Dear colleague,

When precipitates hold the dissolved metal in a wafer at its solubility, a perfect getter on one face removes the last of them after a time whose leading term, for $C_s\ll C_p$, is

$$t_0=\frac{C_pW^2}{2DC_s}. \tag{1}$$

Here $W$ is the wafer thickness, $D$ the diffusivity of the dissolved metal, $C_s$ its solubility, and $C_p$ the initial number of precipitated metal atoms per unit volume of wafer. I shall derive (1), then bound the time added by a finite ratio $C_s/C_p$, by a finite precipitate size and by a finite getter capacity, so that you have a criterion for each. I finish with numbers for a model of cobalt silicide precipitates under an aluminium layer.

## Premises

The wafer occupies $0\le x\le W$, with the getter on the face $x=0$. It is laterally uniform and is held at one temperature from the time $t=0$. Let $c(x,t)$ be the density of dissolved metal and $p(x,t)$ the density of metal bound in precipitates. Both count atoms per unit volume of wafer, averaged over a region that contains many precipitates.

**P1. Transport.** The dissolved metal is a single species with flux $-D\,\partial c/\partial x$ and constant $D$. The precipitates neither move nor obstruct this flux, and no new ones form. Dissolution transfers atoms from $p$ to $c$ without changing their sum, so conservation of metal reads

$$\frac{\partial (c+p)}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}. \tag{2}$$

**P2. Sealed back face.** No metal crosses $x=W$, so $\partial c/\partial x=0$ there.

**P3. Initial state.** At $t=0$ the wafer has $c=C_s$ and $p=C_p$ throughout, and its total metal density is $C_p+C_s$. The solubility $C_s$ is the dissolved density in equilibrium with the precipitate phase at the annealing temperature, and I take it to be independent of precipitate size. I write

$$\varepsilon=\frac{C_s}{C_p},\qquad\text{so that}\qquad t_0=\frac{W^2}{2D\varepsilon}.$$

**P4. Perfect getter.** For $t>0$, $c(0,t)=0$.

**P5. Finely spread precipitates.** Wherever $p>0$, the precipitates hold $c=C_s$.

The clearing time $t_c$ is the earliest time at which $p=0$ throughout the wafer. Premises P1 to P3 stand for the whole letter. Further on I shall replace P4 and P5 by a getter of finite capacity and precipitates of finite size.

## The precipitate-free zone

Inside the region that still contains precipitates, P5 makes $c$ uniform and constant. There is no flux there, and (2) leaves $p$ at its initial value $C_p$. At $x=0$, on the other hand, no precipitate can survive, because P4 and P5 would demand two different values of $c$. The precipitated region therefore loses metal at its boundary, a front $x=s(t)$ that starts from $s(0)=0$ and moves into the wafer.

Between the getter and the front $p=0$, and (2) becomes

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=0,\qquad c(s,t)=C_s. \tag{3}$$

The motion of the front follows from a balance of atoms. When it advances by $ds$, the slab it sweeps keeps the dissolved density $C_s$, to first order in $ds$, and loses $C_p\,ds$ precipitated atoms per unit area. Nothing flows on the far side of the front, so these atoms must be carried towards the getter by the flux on the near side:

$$C_p\,\frac{ds}{dt}=D\,\frac{\partial c}{\partial x}\bigg|_{x=s^-}. \tag{4}$$

To see what the condition $C_s\ll C_p$ does, put $\xi=x/W$ and $\theta=t/t_0$. Since $W^2/(Dt_0)=2\varepsilon$, equations (3) and (4) turn into

$$2\varepsilon\,\frac{\partial c}{\partial\theta}=\frac{\partial^2c}{\partial\xi^2},\qquad \frac{d(s/W)}{d\theta}=\frac{1}{2C_s}\,\frac{\partial c}{\partial\xi}\bigg|_{\text{front}}.$$

The parameter $\varepsilon$ multiplies the time derivative of the profile and is absent from the equation of the front. In the limit $\varepsilon\to0$ the profile therefore has no curvature, and its two boundary values fix it as $c=C_s\,x/s$. Inserting this in (4) gives

$$C_p\,s\,\frac{ds}{dt}=DC_s.$$

The left side is the derivative of $C_ps^2/2$. Integration from $s(0)=0$ yields the precipitate-free depth

$$s(t)=\sqrt{\frac{2DC_s\,t}{C_p}}. \tag{5}$$

The last precipitates disappear when $s=W$, and solving (5) for that time gives $t_c=t_0$, which is (1).

You can draw three consequences at once. First, the slope of $s^2$ against $t$ is $2DC_s/C_p$, so a measurement of the depth at known $C_p$ determines the product $DC_s$ and does not separate its factors. Second, the getter has collected $C_ps=\sqrt{2DC_sC_pt}$ atoms per unit area in this limit, so half of the precipitated metal is gone at $t_0/4$, while the material beyond the front is still in its initial state. Third, with perfect getters on both faces, symmetry makes the midplane a surface of zero flux. Each half is then a wafer of thickness $W/2$ obeying P2, and the clearing time is $t_0/4$.

## A finite ratio of solubility to precipitated metal

Equations (3) and (4) can be solved for any $\varepsilon$, which tells us how the limit is approached. The function $\operatorname{erf}\big(x/2\sqrt{Dt}\big)$ solves the diffusion equation and vanishes at $x=0$. It is constant along any path on which $x$ is proportional to $\sqrt t$. Hence (3) is satisfied by

$$c=C_s\,\frac{\operatorname{erf}\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda},\qquad s=2\lambda\sqrt{Dt}, \tag{6}$$

with a constant $\lambda$ still to be found. Beyond the front $c$ is uniform, so P2 is satisfied until the front arrives at the back face.

The two sides of (4) are now

$$C_p\,\lambda\sqrt{\frac Dt}\qquad\text{and}\qquad \frac{DC_s\,e^{-\lambda^2}}{\sqrt{\pi Dt}\,\operatorname{erf}\lambda}.$$

Both vary as $t^{-1/2}$, and they are equal when

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon. \tag{7}$$

To extract bounds from (7), let $g(\lambda)=\sqrt\pi\,e^{\lambda^2}\operatorname{erf}\lambda$. Differentiation gives $g'=2\lambda g+2$, with $g(0)=0$. For a series $g=\sum_k a_k\lambda^{2k+1}$ this requires $a_0=2$ and $(2k+1)a_k=2a_{k-1}$, so $a_k=2^{k+1}/(2k+1)!!$, where $(2k+1)!!$ is the product of the odd integers up to $2k+1$. With $z=2\lambda^2$, equation (7) becomes

$$\varepsilon=\sum_{k=0}^\infty\frac{z^{k+1}}{(2k+1)!!}=z+\frac{z^2}{3}+\frac{z^3}{15}+\dots \tag{8}$$

The series rises monotonically from zero without limit. There is thus one positive root, and it satisfies $z\le\varepsilon$.

Setting $s=W$ in (6) gives $t_c=W^2/(4\lambda^2D)=t_0\,\varepsilon/z$. Divide (8) by $z$, separate the first term and shift the index by one:

$$\frac{t_c}{t_0}=1+\sum_{k=0}^\infty\frac{1}{2k+3}\,\frac{z^{k+1}}{(2k+1)!!}.$$

Every term of this sum is positive and is at most one third of the corresponding term of (8). Therefore, under P1 to P5 and for any $\varepsilon$,

$$t_0\le t_c\le t_0\left(1+\frac\varepsilon3\right). \tag{9}$$

The same argument applies to the time needed to reach any smaller depth, so it also establishes (5) as the limit of the full solution.

## A sum rule for the clearing time

To relax P4 and P5, I need a relation that does not depend on the shape of the profile. Consider the first moment of all the metal in the wafer, taken about the getter face:

$$M(t)=\int_0^W x\,(c+p)\,dx.$$

Differentiate, use (2), and integrate by parts:

$$\frac{dM}{dt}=D\left[x\,\frac{\partial c}{\partial x}\right]_0^W-D\int_0^W\frac{\partial c}{\partial x}\,dx.$$

The bracket vanishes at $x=0$ through the factor $x$ and at $x=W$ through P2. What remains is

$$\frac{dM}{dt}=-D\,\big[c(W,t)-c(0,t)\big]. \tag{10}$$

Neither P4 nor P5 has been used. If there is a sharp front, it contributes the two extra terms $Ds\,\partial c/\partial x$ and $-C_ps\,ds/dt$, which cancel by (4), so (10) covers that case too.

By P3, $M(0)=(C_p+C_s)W^2/2$. At the clearing time $p=0$, and hence

$$M(0)-M(t_c)=\frac{C_pW^2}{2}+\int_0^W x\,\big[C_s-c(x,t_c)\big]\,dx.$$

By (10), this difference also equals $D$ times the time integral of $c(W,t)-c(0,t)$. Write that integrand as $C_s-[C_s-c(W,t)]-c(0,t)$, divide by $DC_s$, and solve for the term $t_c$ that comes from the constant $C_s$. The result is

$$t_c=t_0+t_L+t_P+t_G, \tag{11}$$

where

$$t_L=\frac{1}{DC_s}\int_0^W x\,\big[C_s-c(x,t_c)\big]\,dx,$$

$$t_P=\frac1{C_s}\int_0^{t_c}\big[C_s-c(W,t)\big]\,dt,\qquad t_G=\frac1{C_s}\int_0^{t_c}c(0,t)\,dt.$$

The term $t_L$ accounts for the dissolved metal that has left the lattice by the clearing time. The term $t_P$ measures the failure of the precipitates to keep the back face saturated, and $t_G$ the failure of the getter to keep the front face empty. Under P4 and P5 the last two vanish. For the linear profile $c=C_sx/W$ the first is $W^2/(6D)=\varepsilon t_0/3$, the same first-order term that appears in (9).

## Precipitates of finite size and a getter of finite capacity

I now replace the last two premises.

**P4′. Segregation getter.** The getter is a well-mixed layer of thickness $h$, initially free of metal and in equilibrium with the adjacent wafer face. Its metal density is $m\,c(0,t)$, where the constant segregation coefficient $m$ is defined as the density in the getter divided by the dissolved density in the wafer. The amount collected per unit area is then

$$Q(t)=mh\,c(0,t),\qquad \frac{dQ}{dt}=D\,\frac{\partial c}{\partial x}\bigg|_{x=0}.$$

Premise P4 is the limit $mh\to\infty$.

**P5′. Dissolving spheres.** There are $n$ spherical precipitates per unit volume, all of initial radius $r_0$, containing $\rho$ metal atoms per unit volume of precipitate. At radius $r(x,t)$ they hold $p=\tfrac{4\pi}{3}n\rho r^3$. The dissolved density at the surface of each sphere is $C_s$. Around each I take the steady diffusion field of an isolated sphere, which tends to the local mean $c$ far from it.

At a distance $R$ from the centre, that field is $c+(C_s-c)\,r/R$, since this function solves Laplace's equation and has the two required boundary values. Multiplying its outward flux by $4\pi R^2$ gives an emission of $4\pi Dr\,(C_s-c)$ atoms per unit time. The emission equals the loss $-4\pi\rho r^2\,\partial r/\partial t$, so

$$\rho\,r\,\frac{\partial r}{\partial t}=-D\,(C_s-c). \tag{12}$$

Introduce the undersaturation $w=C_s-c$ and its time integral $u(x,t)=\int_0^t w\,dt'$. Equation (12) integrates to $r^2=r_0^2-2Du/\rho$. A precipitate therefore vanishes when $u$ at its position reaches the value $C_s\tau_d$, where

$$\tau_d=\frac{\rho\,r_0^2}{2DC_s} \tag{13}$$

is the lifetime of one sphere in surroundings kept at $c=0$. The precipitated density is a function of $u$: it is $p(u)=C_p\,(1-u/C_s\tau_d)^{3/2}$ until that value is reached, and zero afterwards.

Two properties of the solution are needed, and both follow from the maximum principle for parabolic equations with bounded coefficients.

*The dissolved density stays between zero and the solubility.* By (12), $\partial p/\partial t=-4\pi nDr\,w$, and (2) becomes

$$\frac{\partial w}{\partial t}=D\,\frac{\partial^2w}{\partial x^2}-4\pi nDr\,w. \tag{14}$$

The last term is a sink proportional to $w$, which can neither raise a positive maximum nor drive $w$ through zero. The back face is sealed. At the getter face P4′ gives $mh\,\partial w/\partial t=D\,\partial w/\partial x$, so a maximum located there cannot rise and a minimum located there cannot fall. Initially $w=0$ in the wafer and $w=C_s$ at the getter face. It follows that $0\le w\le C_s$, and thus $0\le c\le C_s$, at all later times.

*The precipitates at the back face are the last to go.* Integrate (14) over time, remembering that its last term is $\partial p/\partial t$:

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2}+p(u)-C_p.$$

The gradient $v=\partial u/\partial x$ consequently obeys

$$\frac{\partial v}{\partial t}=D\,\frac{\partial^2v}{\partial x^2}+p'(u)\,v,$$

in which $p'(u)$ is bounded and nowhere positive. We have $v=0$ at $t=0$ and at $x=W$. At the getter face, integrating the flux over time gives $Dv=-Q\le0$. The maximum principle then gives $v\le0$ everywhere. So $u$ is smallest at $x=W$, and the wafer is clear at the moment when $u(W,t)$ reaches $C_s\tau_d$.

We can now go through the three terms of (11). By its definition $t_P=u(W,t_c)/C_s$, so the second property gives

$$t_P=\tau_d.$$

The first property confines $t_L$ to the interval $0\le t_L\le W^2/(2D)=\varepsilon t_0$. Finally, the getter cannot contain more than the whole initial inventory, so $Q\le(C_p+C_s)W$. By P4′ this means $c(0,t)\le\kappa C_s$, with

$$\kappa=\frac{(C_p+C_s)\,W}{mh\,C_s}, \tag{15}$$

and therefore $0\le t_G\le\kappa\,t_c$. The number $\kappa$ compares the inventory with the amount $mhC_s$ that the getter holds in equilibrium with the precipitates.

For $\kappa<1$ the wafer does clear in a finite time. As long as precipitates remain, $u(W,t)<C_s\tau_d$, and (10) gives $M(0)-M(t)\ge DC_s[(1-\kappa)t-\tau_d]$. This cannot continue indefinitely, because $M$ cannot become negative. Inserting the three estimates in (11) and collecting the terms in $t_c$, we obtain

$$\boxed{\;t_0+\tau_d\;\le\;t_c\;\le\;\frac{(1+\varepsilon)\,t_0+\tau_d}{1-\kappa}\;} \tag{16}$$

under P1 to P3, P4′ and P5′, for $\kappa<1$.

As $\varepsilon$ and $\kappa$ tend to zero the bounds meet at $t_0+\tau_d$: the time to carry the metal across the wafer and the lifetime of a single precipitate add. From (1) and (13) their ratio is

$$\frac{\tau_d}{t_0}=\left(\frac{r_0}{r_\times}\right)^2,\qquad r_\times=W\sqrt{\frac{C_p}{\rho}}. \tag{17}$$

This gives "finely spread" a quantitative meaning. Within these premises, (1) is the clearing time when $\varepsilon\ll1$, $r_0\ll r_\times$ and $\kappa\ll1$.

The capacity condition also has a converse. Since $c\le C_s$, the getter can hold at most $mhC_s$ atoms per unit area and the lattice at most $C_sW$. At least $C_pW-mhC_s$ must then remain in precipitates, so a getter with $mhC_s<C_pW$ does not clear the wafer however long you anneal.

## The dissolved metal that remains

At $t_c$ the precipitates are gone, but dissolved metal is still present. For its removal I return to P4 and P5, under which (6) gives the profile $c=C_s\operatorname{erf}(\lambda x/W)/\operatorname{erf}\lambda$ at that moment.

This profile is concave, so it lies below its tangent at the origin, $A\,C_s\,x/W$, with $A=2\lambda/(\sqrt\pi\operatorname{erf}\lambda)$. By (7), $A=(z/\varepsilon)\,e^{z/2}$, which is at most $e^{\varepsilon/2}$ because $z\le\varepsilon$. Moreover $x/W\le\sin(\pi x/2W)$ across the wafer. This sine satisfies both P2 and P4, and under the diffusion equation it decays exponentially without changing shape. A solution that starts below it stays below it, again by the maximum principle, so for $t\ge t_c$

$$c(x,t)\le C_s\,e^{\varepsilon/2}\sin\!\left(\frac{\pi x}{2W}\right)e^{-(t-t_c)/\tau_1},\qquad \tau_1=\frac{4W^2}{\pi^2D}. \tag{18}$$

A further anneal of length $\tau_1(\ln N+\varepsilon/2)$ thus brings the dissolved density everywhere down to $C_s/N$ or less, for any chosen factor $N>1$. The time $\tau_1$ is the decay time of the slowest diffusion mode of a wafer without precipitates, and

$$\frac{t_0}{\tau_1}=\frac{\pi^2}{8}\,\frac{C_p}{C_s}. \tag{19}$$

If you chose the annealing time from the diffusivity and thickness alone, using $\tau_1$, you would fall short of $t_0$ by this factor.

With the finite getter P4′ and $\kappa<1$, the equilibrium state has a uniform dissolved density $c_\infty$. Conservation of metal requires $(W+mh)\,c_\infty=(C_p+C_s)W$, so

$$c_\infty=\frac{(C_p+C_s)\,W}{W+mh}. \tag{20}$$

## A model wafer with cobalt silicide precipitates

Take a wafer 500 μm thick, annealed at 800 °C with an aluminium layer on one face and the other face sealed. I describe it by the following parameters. All of them are assumed round values, and the results belong to this model and are not measured properties of cobalt, silicon or aluminium.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Diffusivity of dissolved cobalt at the annealing temperature | $D$ | 10⁻⁵ cm²/s |
| Solubility in equilibrium with the silicide | $C_s$ | 5 × 10¹² cm⁻³ |
| Mean density of precipitated cobalt | $C_p$ | 10¹⁵ cm⁻³ |
| Cobalt density within the silicide | $\rho$ | 2.5 × 10²² cm⁻³ |
| Initial precipitate radius | $r_0$ | 10 nm |
| Thickness of the aluminium getter layer | $h$ | 1 μm |
| Segregation coefficient, getter to wafer | $m$ | 10⁷ |

These values correspond to $n=3C_p/(4\pi\rho r_0^3)$ = 9.5 × 10⁹ precipitates per cm³, with a mean spacing $n^{-1/3}$ of 4.7 μm. The three criteria come out as $\varepsilon$ = 0.0050, $r_0/r_\times$ = 0.10 and $\kappa$ = 0.010, where $r_\times$ = 100 nm.

By (5), the precipitate-free zone is 190 μm deep after one hour and 379 μm deep after four. By (1), it reaches the back face at

$t_0$ = 25000 s, or 6.94 hours.

Solving (7) at the finite value of $\varepsilon$ lengthens this by 41.6 s. The lifetime (13) of a single precipitate is $\tau_d$ = 250 s. Had the same amount of cobalt been gathered into precipitates of radius $r_\times$, the lower bound in (16) would have risen to 13.9 hours.

The slowest diffusion mode has $\tau_1$ = 101 s, shorter than $t_0$ by the factor 247 of (19). With a perfect getter, (18) shows that a further 234 s after clearing suffices to bring the dissolved cobalt to a tenth of its solubility. With the assumed layer, the equilibrium level (20) is 5.0 × 10¹⁰ cm⁻³.

Taking the finite solubility, precipitate size and getter capacity together, (16) places the clearing time of the model wafer between 7.01 and 7.12 hours, which is between 1.0 and 2.5 percent above $C_pW^2/(2DC_s)$.

The plot compares the two bounds in (16) with the leading term $t_0$ as the initial radius $r_0$ is varied, with $C_p$, the wafer thickness and the other parameters of the table held fixed. The bounds lie close together throughout, and stay within 2.5 percent of $t_0$ up to the model's radius of 10 nm. For larger precipitates the lifetime $\tau_d$, which grows as $r_0^2$, lifts both bounds away from $t_0$, and at $r_\times$ = 100 nm the lower bound has doubled to 13.9 hours.

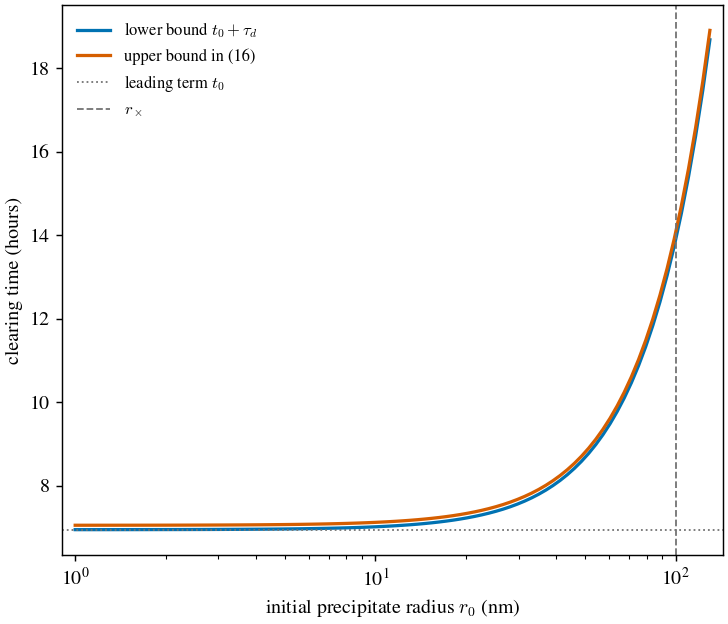

